\section*{Electron capture with one vibrational mode: the Bessel-function rate}

An electron is captured at a model DX centre in AlGaAs. State 1 has the electron in one conduction-band-edge state; state 2 has it bound at the centre. Capture shifts the equilibrium position of one lattice mode. The goal is the capture rate at any temperature, followed by its limits. At each \textbf{Predict} prompt, cover the text below it and write down your own answer first.

\subsection*{1. Premises}

\begin{enumerate}
\item The mode has mass $M$, coordinate $q$ and the same angular frequency $\omega$ in both states. With $P$ the momentum operator,
\begin{equation}
H_1=\frac{P^2}{2M}+\frac{M\omega^2q^2}{2},\qquad
H_2=\frac{P^2}{2M}+\frac{M\omega^2(q-d)^2}{2}-\varepsilon .
\end{equation}
Here $d$ is the shift and $\varepsilon$ is the energy of minimum 1 above minimum 2.
\item The electronic coupling $V$ is real and independent of $q$. It refers to one electron in the chosen, normalised band state and to one centre.
\item The vibration starts in thermal equilibrium in state 1. With $z=e^{-\hbar\omega/k_BT}$, level $m$ has the population $f_m=(1-z)z^m$, and the mean occupation is
\begin{equation}
n=\frac{z}{1-z}=\frac{1}{e^{\hbar\omega/k_BT}-1}.
\end{equation}
\item In the ensemble of centres, $\varepsilon$ is uniformly distributed over an interval of width $\hbar\omega$ centred on $p\hbar\omega$, with $p$ an integer.
\item The coupling is weak, $V\ll\hbar\omega$. The rate $k$ is the slope of the mean captured population at times $t$ with $1/\omega\ll t\ll\hbar/V$.
\end{enumerate}

Each electronic state is counted once. The two wells have equal vibrational partition functions, so at the centre of the interval the free-energy change of capture is $\Delta G=-p\hbar\omega$. Positive $p$ means downhill capture.

The reorganisation energy $\lambda$ is the energy of well 2 at $q=0$ above its own minimum. Measured in quanta it is the Huang--Rhys factor $S$:
\begin{equation}
\lambda=\frac{M\omega^2d^2}{2}=S\hbar\omega,\qquad S=\frac{M\omega d^2}{2\hbar}.
\label{eq:S}
\end{equation}

\subsection*{2. From the coupling to a sum over overlaps}

Let $|m\rangle$ be the levels of well 1 and $|\tilde m'\rangle$ those of well 2. A transition $m\to m'=m+j$ changes the total energy by $\Delta=j\hbar\omega-\varepsilon$. First-order time-dependent perturbation theory gives its probability as
\begin{equation}
V^2\,|\langle\tilde m'|m\rangle|^2\,\frac{4\sin^2(\Delta t/2\hbar)}{\Delta^2}.
\end{equation}

\textbf{Predict.} Which values of $j$ contribute a term that grows linearly in time?

The answer is $j=p$. For every other $j$, $|\Delta|\ge\hbar\omega/2$ throughout the interval, so the probability stays bounded and adds no slope. For $j=p$ the peak at $\Delta=0$ lies inside the interval. Its area is $2\pi t/\hbar$ when $\omega t\gg1$, and the density of $\varepsilon$ is $1/\hbar\omega$. Averaging over centres and initial levels gives
\begin{equation}
k=\frac{2\pi V^2}{\hbar^2\omega}\,W_p,\qquad
W_j=\sum_m f_m\,|\langle\widetilde{m+j}|m\rangle|^2 ,
\label{eq:kW}
\end{equation}
where the sum runs over $m\ge0$ with $m+j\ge0$. What remains is the number $W_p$, the thermal probability that the overlap adds $p$ quanta.

\subsection*{3. A generating function}

Introduce the ladder operators of well 1, with $[a,a^\dagger]=1$, $N=a^\dagger a$ and $P=i\sqrt{M\hbar\omega/2}\,(a^\dagger-a)$. Translation by $d$ carries the levels of well 1 into those of well 2:
\begin{equation}
|\tilde m\rangle=e^{-idP/\hbar}|m\rangle=D(g)|m\rangle,\qquad
D(\gamma)=e^{\gamma a^\dagger-\gamma^*a},\qquad g=\sqrt S .
\end{equation}
The value of $g$ follows from $d\sqrt{M\omega/2\hbar}=\sqrt S$, by \eqref{eq:S}.

Collect all the $W_j$ in one function of an angle $\theta$:
\begin{equation}
G(\theta)=\sum_jW_je^{ij\theta}
=\sum_{m,m'}f_m\,e^{i(m'-m)\theta}\langle m|D(g)|m'\rangle\langle m'|D^\dagger(g)|m\rangle .
\end{equation}
The phases are eigenvalues of $e^{\pm i\theta N}$. Completeness of the $|m'\rangle$ then turns the double sum into a thermal average:
\begin{equation}
G(\theta)=\left\langle D(g)\,e^{i\theta N}D^\dagger(g)e^{-i\theta N}\right\rangle .
\end{equation}

\textbf{Predict.} What does the rotation $e^{i\theta N}\dots e^{-i\theta N}$ do to the displacement?

Since $e^{i\theta N}a^\dagger e^{-i\theta N}=e^{i\theta}a^\dagger$, it rotates the displacement in the complex plane. With $D^\dagger(g)=D(-g)$,
\begin{equation}
G(\theta)=\langle D(g)\,D(-ge^{i\theta})\rangle .
\end{equation}

For operators $X,Y$ whose commutator is a number, $e^Xe^Y=e^{X+Y}e^{[X,Y]/2}$. Applied to two displacements this reads
\begin{equation}
D(\alpha)D(\beta)=D(\alpha+\beta)\,e^{(\alpha\beta^*-\alpha^*\beta)/2}.
\end{equation}
Setting $\alpha=g$ and $\beta=-ge^{i\theta}$ makes the last exponent $S(e^{i\theta}-e^{-i\theta})/2=iS\sin\theta$. Therefore
\begin{equation}
G(\theta)=e^{iS\sin\theta}\langle D(\gamma)\rangle,\qquad
|\gamma|^2=S|1-e^{i\theta}|^2=2S(1-\cos\theta).
\label{eq:Ggamma}
\end{equation}

\subsection*{4. The thermal average of a displacement}

The same operator identity puts the creation operators on the left:
\begin{equation}
D(\gamma)=e^{-|\gamma|^2/2}\,e^{\gamma a^\dagger}e^{-\gamma^*a}.
\end{equation}
In a diagonal matrix element, only terms with equal powers of $a^\dagger$ and $a$ survive. Their thermal averages are
\begin{equation}
\langle (a^\dagger)^l a^l\rangle=(1-z)\sum_{m\ge l}\frac{m!}{(m-l)!}z^m
=l!\left(\frac{z}{1-z}\right)^l=l!\,n^l ,
\label{eq:mom}
\end{equation}
because the sum is $z^l$ times the $l$th derivative of the geometric series $1/(1-z)$.

\textbf{Predict.} Expand both exponentials and insert \eqref{eq:mom}. Which function appears?

One factor $l!$ cancels, which leaves an exponential series:
\begin{equation}
\langle D(\gamma)\rangle=e^{-|\gamma|^2/2}\sum_{l=0}^\infty\frac{(-|\gamma|^2)^l}{(l!)^2}\,l!\,n^l
=e^{-|\gamma|^2(n+1/2)} .
\end{equation}
The order of the sums over $m$ and $l$ may be exchanged because the series of absolute values converges to $e^{|\gamma|^2n}$. Inserting $|\gamma|^2$ from \eqref{eq:Ggamma} gives
\begin{equation}
G(\theta)=\exp\left[-S(2n+1)(1-\cos\theta)+iS\sin\theta\right].
\label{eq:G}
\end{equation}

\subsection*{5. Reading off the Bessel function}

Write the sine and cosine through $u=e^{i\theta}$:
\begin{equation}
G=e^{-S(2n+1)}\exp\left[S(n+1)u+\frac{Sn}{u}\right].
\label{eq:Gu}
\end{equation}
The term in $u$ creates quanta and the term in $1/u$ removes them. The modified Bessel functions have the generating function
\begin{equation}
e^{(x/2)(v+1/v)}=\sum_{j=-\infty}^{\infty}I_j(x)\,v^j .
\end{equation}

\textbf{Predict.} The two coefficients in \eqref{eq:Gu} differ. Which rescaling of $u$ makes them equal?

Choose $v=u\sqrt{(n+1)/n}$. Then both terms carry the coefficient $S\sqrt{n(n+1)}$, so $x=2S\sqrt{n(n+1)}$. The coefficient of $u^p$ is $W_p$, and \eqref{eq:kW} becomes
\begin{equation}
\boxed{\,k=\frac{2\pi V^2}{\hbar^2\omega}\,e^{-S(2n+1)}
\left(\frac{n+1}{n}\right)^{p/2}I_p\!\left(2S\sqrt{n(n+1)}\right),\qquad p=-\frac{\Delta G}{\hbar\omega}\,}
\label{eq:k}
\end{equation}

As a check, exchange the roles of the two wells. This replaces $p$ by $-p$ and leaves $S$ and $V$ unchanged. For integer $p$, $I_{-p}=I_p$, and $(n+1)/n=e^{\hbar\omega/k_BT}$. The ratio of forward to backward rate is therefore $e^{p\hbar\omega/k_BT}=e^{-\Delta G/k_BT}$, as detailed balance requires.

\subsection*{6. Low temperature}

For $p\ge0$, multiply the power series of the two exponentials in \eqref{eq:Gu} and collect $u^p$:
\begin{equation}
W_p=e^{-S(2n+1)}\sum_{l=0}^\infty\frac{[S(n+1)]^{p+l}}{(p+l)!}\,\frac{(Sn)^l}{l!}.
\end{equation}

\textbf{Predict.} As $T\to0$, $n\to0$. Which term survives?

Only $l=0$ does, so the rate tends to a temperature-independent value:
\begin{equation}
k\to k_0=\frac{2\pi V^2}{\hbar^2\omega}\,e^{-S}\,\frac{S^p}{p!}\qquad(p\ge0).
\label{eq:k0}
\end{equation}
For $p<0$, detailed balance multiplies the rate for $|p|$ by $e^{-|p|\hbar\omega/k_BT}$, and the capture rate tends to zero.

\subsection*{7. The classical limit}

Now let $\hbar\omega\to0$ at fixed $T$, $\Delta G$ and $\lambda>0$, through values that keep $p$ an integer. This realises $k_BT\gg\hbar\omega$, while $S=\lambda/\hbar\omega$ grows without bound. The Fourier coefficient of \eqref{eq:G}, with $\theta=\hbar\omega\tau$, is
\begin{equation}
\frac{W_p}{\hbar\omega}=\frac1{2\pi}\int_{-\pi/\hbar\omega}^{\pi/\hbar\omega}
e^{-S(2n+1)(1-\cos\hbar\omega\tau)+iS\sin\hbar\omega\tau+i\Delta G\tau}\,d\tau .
\end{equation}

\textbf{Predict.} What does each term of the exponent become?

Since $2n+1=\coth(\hbar\omega/2k_BT)$ approaches $2k_BT/\hbar\omega$,
\begin{equation}
S(2n+1)(1-\cos\hbar\omega\tau)\to\lambda k_BT\tau^2,\qquad
S\sin\hbar\omega\tau\to\lambda\tau .
\end{equation}
The limit may be taken under the integral. Indeed, $\coth y\ge1/y$ for $y>0$ and $1-\cos\theta\ge2\theta^2/\pi^2$ for $|\theta|\le\pi$, so the integrand is bounded in modulus by $e^{-4\lambda k_BT\tau^2/\pi^2}$. This bound is integrable and independent of $\hbar\omega$, and dominated convergence applies. The remaining integral is Gaussian:
\begin{equation}
\frac1{2\pi}\int_{-\infty}^{\infty}e^{-\lambda k_BT\tau^2+i(\lambda+\Delta G)\tau}\,d\tau
=\frac{e^{-(\lambda+\Delta G)^2/4\lambda k_BT}}{\sqrt{4\pi\lambda k_BT}} .
\end{equation}
Multiplication by $2\pi V^2/\hbar$ gives the Marcus rate:
\begin{equation}
k\to k_{\mathrm M}=\frac{2\pi V^2}{\hbar}\,\frac{1}{\sqrt{4\pi\lambda k_BT}}
\exp\left[-\frac{(\Delta G+\lambda)^2}{4\lambda k_BT}\right].
\label{eq:M}
\end{equation}

\subsection*{8. Numerical illustration: the model DX centre}

The model parameters are all assumed: $\hbar\omega=$ 20 meV, $S=$ 40, $p=$ 10 and $V=$ 0.1 meV. They give $\lambda=$ 800 meV and $\Delta G=$ −200 meV. The activation energy in \eqref{eq:M} is $(\Delta G+\lambda)^2/4\lambda=$ 112 meV. The coupling is less than a hundredth of $\hbar\omega$, in line with premise 5.

\textbf{Predict.} On cooling to 77 K, does the Marcus rate end up above or below the zero-temperature limit $k_0$?

At 300 K the occupation is $n=$ 0.856. Equation \eqref{eq:k} gives $k=$ 2.65 $\mu\mathrm{s}^{-1}$, and \eqref{eq:M} gives $k_{\mathrm M}=$ 2.41 $\mu\mathrm{s}^{-1}$. Their ratio is $k/k_{\mathrm M}=$ 1.10.

At 77 K the occupation is $n=$ 0.0516. The rates are now $k=$ 900 $\mathrm{s}^{-1}$ and $k_{\mathrm M}=$ 16.0 $\mathrm{s}^{-1}$, with the ratio $k/k_{\mathrm M}=$ 56.2. Equation \eqref{eq:k0} gives $k_0=$ 58.6 $\mathrm{s}^{-1}$.

The Marcus rate at 77 K thus lies below $k_0$, whereas the Bessel-function rate lies above it. In this model, capture at 77 K is faster than the classical formula predicts, and it continues at the rate $k_0$ as $T\to0$.

The plot below shows both rates against temperature on a logarithmic scale, with $\hbar\omega=$ 20 meV, $S=$ 40, $p=$ 10 and $V=$ 0.1 meV held fixed. The two curves nearly coincide at 300 K and separate on cooling. The Bessel-function rate levels off towards $k_0$, while the Marcus rate crosses $k_0$ and keeps falling.

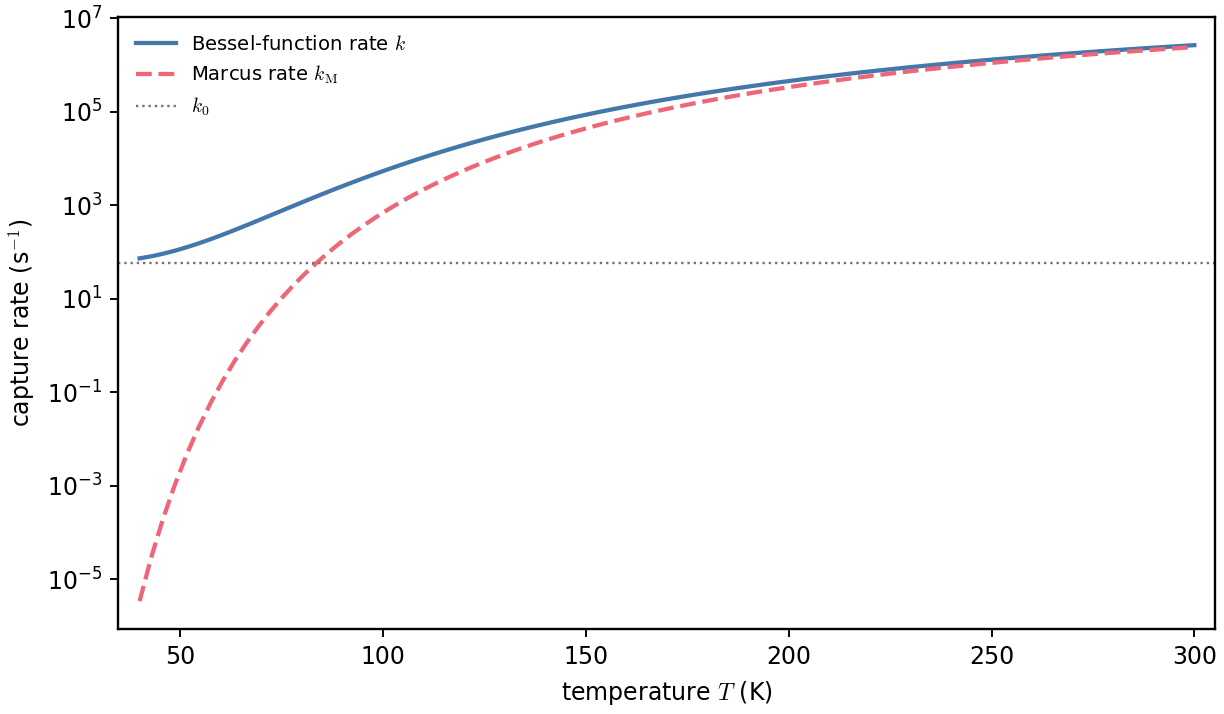

